# When does the flush edge of a copper–ceramic substrate concentrate stress?

A copper layer is bonded to a ceramic plate, and their edges are flush. Near the point where the interface meets the free edge, the pair is modelled as two bonded quarter-planes in plane strain. Both solids are linear elastic and isotropic, with moduli independent of temperature. The question is how the corner responds when one condition is changed.

## Set up the corner

Polar coordinates start at the corner. The ceramic (material 1) fills $0<\theta<\pi/2$, copper (material 2) fills $-\pi/2<\theta<0$, and the faces $\theta=\pm\pi/2$ are free of traction. With shear modulus $\mu$, Poisson ratio $\nu$ and $\kappa=3-4\nu$, set $m_j=(\kappa_j+1)/\mu_j$. The Dundurs parameters are

$$\alpha=\frac{m_2-m_1}{m_2+m_1},\qquad \beta=\frac{(\kappa_2-1)/\mu_2-(\kappa_1-1)/\mu_1}{m_2+m_1}.$$

Finite positive $m_j$ give $|\alpha|<1$. We look for stresses proportional to $r^{\lambda-1}$ with real $\lambda$. They are unbounded at the corner, with finite displacement, if $0<\lambda<1$.

In each material take the Airy function $r^{\lambda+1}f(\theta)$ with

$$f=a\sin(\lambda+1)\theta+b\cos(\lambda+1)\theta+c\sin(\lambda-1)\theta+d\cos(\lambda-1)\theta .$$

Traction continuity makes $P=(\lambda+1)f(0)$ and $T=f'(0)$ common to both materials. Hooke's law gives, on the interface,

$$2\mu u_r=r^\lambda[-P+(\kappa+1)d],\qquad 2\mu u_\theta=r^\lambda[-T-(\kappa+1)c].$$

Write $s=\sin^2(\pi\lambda/2)$, $n=\sin(\pi\lambda/2)\cos(\pi\lambda/2)$ and $q=s-\lambda^2$. The free face $f=f'=0$ at $\theta=\pi/2$ fixes

$$c_1=-\frac{(\lambda+s)T+nP}{2q},\qquad d_1=-\frac{nT+(\lambda-s)P}{2q}.$$

Reflection $\theta\to-\theta$ gives the copper coefficients: replace $T$ by $-T$, and reverse the sign of $c$. Equal displacements then require

$$(H-\alpha\lambda)P+nT=0,\qquad nP-(H+\alpha\lambda)T=0,\qquad H=q\beta+\lambda^2\alpha .$$

A nonzero field exists if

$$\Delta(\lambda)=H^2-\alpha^2\lambda^2+s(1-s)=0 .$$

## Read off the condition

Expanding and regrouping gives

$$\Delta=q^2\beta^2+(1-s)(s-\lambda^2\alpha^2)-\lambda^2q\,\alpha(\alpha-2\beta).$$

**Pause.** Which term can make $\Delta$ vanish for $0<\lambda<1$?

The sine is concave on this interval, so $s>\lambda^2$ and $q>0$. The first term is therefore nonnegative and the second positive. A root needs $\alpha(\alpha-2\beta)>0$.

This is also sufficient. Just below $\lambda=1$, $\Delta\approx-2(1-\lambda)\,\alpha(\alpha-2\beta)<0$, while at $\lambda=1/2$, $\Delta=H^2+(1-\alpha^2)/4>0$. By continuity a root lies between them. Hence:

- $\alpha(\alpha-2\beta)>0$: the corner admits a real power-law stress singularity.
- $\alpha(\alpha-2\beta)<0$: it admits none.

For $\lambda\le1/2$, the inequality $s(1-s)=\tfrac14\sin^2\pi\lambda\ge\lambda^2$ gives $\Delta>0$, so every such root lies above $1/2$.

Two more forms help with prediction. Inserting $\kappa=3-4\nu$ shows that $\alpha(\alpha-2\beta)$ has the sign of

$$\left(\frac{1-\nu_2}{\mu_2}-\frac{1-\nu_1}{\mu_1}\right)\left(\frac{\nu_2}{\mu_2}-\frac{\nu_1}{\mu_1}\right).$$

For size, let $\alpha$ and $\beta$ be small, of the same order. With $1-\lambda$ of second order, the leading terms are $\pi^2(1-\lambda)^2/4-2(1-\lambda)\alpha(\alpha-2\beta)=0$, so

$$1-\lambda\simeq\frac{8}{\pi^2}\,\alpha(\alpha-2\beta).$$

## The starting substrate

For copper, the room-temperature compiled values listed by Blaschke are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. The layer is modelled as an isotropic polycrystal with bulk modulus $B=(C_{11}+2C_{12})/3$ and Hill's shear modulus, the mean of

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

This gives $\mu_2$ = 47.5 GPa and, from $\nu=(3B-2\mu)/(6B+2\mu)$, $\nu_2$ = 0.345.

The model ceramic has an assumed shear modulus of 150 GPa and an assumed Poisson ratio of 0.22. All results below belong to this model.

With $\nu_1<\nu_2$, the two brackets change sign at different ceramic moduli:

$$\mu_1=\frac{\nu_1}{\nu_2}\mu_2\quad\text{and}\quad \mu_1=\frac{1-\nu_1}{1-\nu_2}\mu_2,$$

which are 30.3 GPa and 56.5 GPa. Between them there is no power-law singularity. The starting ceramic lies above both, so its corner is singular, with $1-\lambda$ = 0.0946.

## Change one condition: predict first

**Change 1: double the ceramic's shear modulus to 300 GPa.** Does the singularity strengthen or weaken?

*Reasoning.* The ceramic's compliance falls. In both $\alpha$ and

$$\alpha-2\beta=\frac{\nu_2/\mu_2-\nu_1/\mu_1}{(1-\nu_2)/\mu_2+(1-\nu_1)/\mu_1},$$

the positive numerator grows and the denominator shrinks. Their product grows, and the small-mismatch estimate predicts a stronger singularity.

*Calculation.* The root of $\Delta$ gives $1-\lambda$ = 0.174, an increase of 0.0789.

**Change 2: lower the ceramic's modulus to 40 GPa instead.** Is a smaller modulus contrast enough to remove the singularity?

*Reasoning.* This modulus lies between the two thresholds. The first bracket is negative and the second positive, so the singularity disappears.

*Calculation.* $\alpha(\alpha-2\beta)$ = −0.00901, which is negative. No root exists in $0<\lambda<1$.

**Change 3: lower it further, to 15 GPa.** Does the corner stay free of the singularity?

*Reasoning.* Now both brackets are negative. Their product is positive, so the singularity returns, with the insulator as the more compliant side.

*Calculation.* $1-\lambda$ = 0.0559, which is smaller than for the starting substrate.

**Change 4: halve copper's shear modulus, keeping the original ceramic and both Poisson ratios.** Can you answer without solving again?

*Reasoning.* Multiplying both shear moduli by one factor leaves $\alpha$ and $\beta$ unchanged, so their ratio $\mu_1/\mu_2$ decides. Halving $\mu_2$ doubles this ratio, exactly as in Change 1.

*Calculation.* $1-\lambda$ again becomes 0.174.

**Change 5: double a uniform temperature change that is the sole load.** Does the exponent double?

*Reasoning.* Thermal mismatch adds a source to the displacement conditions but leaves the homogeneous equations for $P$ and $T$ unchanged. The exponent therefore changes by zero. If the expansion coefficients are also independent of temperature, the stress doubles at every point by linearity.

## Compare the sizes

To turn exponents into stresses, follow the singular term from $r$ = 10 µm to $r$ = 0.1 µm. It grows by the factor $(r_{\text{far}}/r_{\text{near}})^{1-\lambda}$. In each singular case below, $\Delta$ changes sign once on a grid of spacing $1/100$ in $\lambda$, and the tabulated root lies at that change.

| $\mu_1$ (GPa), original copper | $\alpha$ | $\beta$ | $\alpha(\alpha-2\beta)$ | Small-mismatch estimate of $1-\lambda$ | $1-\lambda$ from $\Delta=0$ | Growth factor |
|---:|---:|---:|---:|---:|---:|---:|
| 150 | 0.453 | 0.0740 | 0.138 | 0.112 | 0.0946 | 1.55 |
| 300 | 0.683 | 0.143 | 0.272 | 0.220 | 0.174 | 2.22 |
| 40 | −0.171 | −0.112 | −0.00901 | none | none | none |
| 15 | −0.580 | −0.234 | 0.0654 | 0.0530 | 0.0559 | 1.29 |

**Last prediction.** Start with the softest insulator in the table and raise its modulus steadily to the largest value. What sequence do you expect?

The corner is singular below the first threshold, has no power-law singularity between the thresholds, and is singular again above the second. The sign of $\alpha(\alpha-2\beta)$ gives this sequence; the root of $\Delta$ gives the strength.

The ceramic's shear modulus $\mu_1$ is varied from 15 to 300 GPa, with $\nu_1$ = 0.22 and copper's original constants held fixed; the plot shows $1-\lambda$ from $\Delta=0$ and from the small-mismatch estimate, both set to zero where there is no power-law singularity. Both curves fall to zero at the first threshold, 30.3 GPa, and rise again from the second, 56.5 GPa. Towards the stiff end the estimate lies increasingly above the strength obtained from the root.

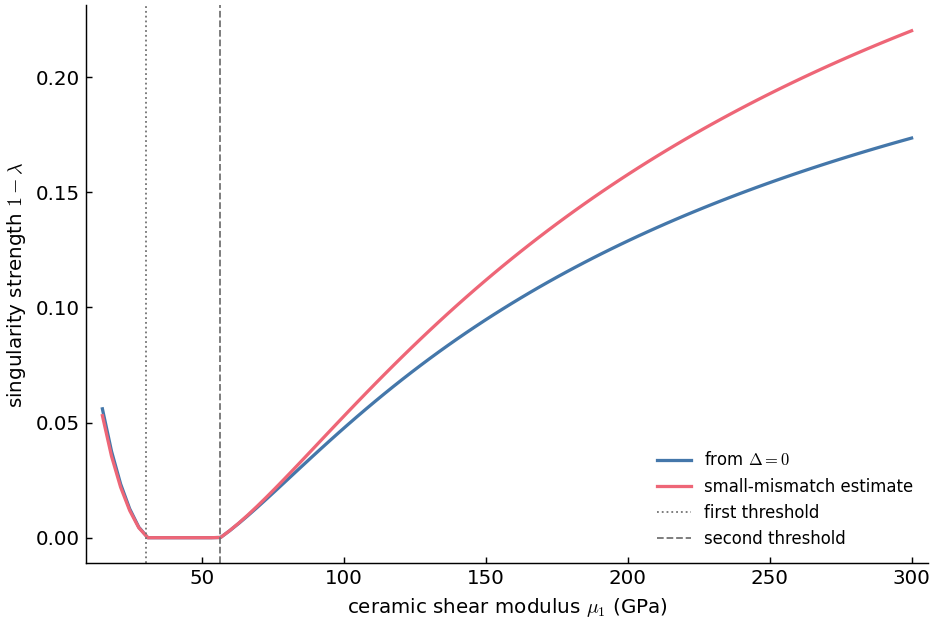

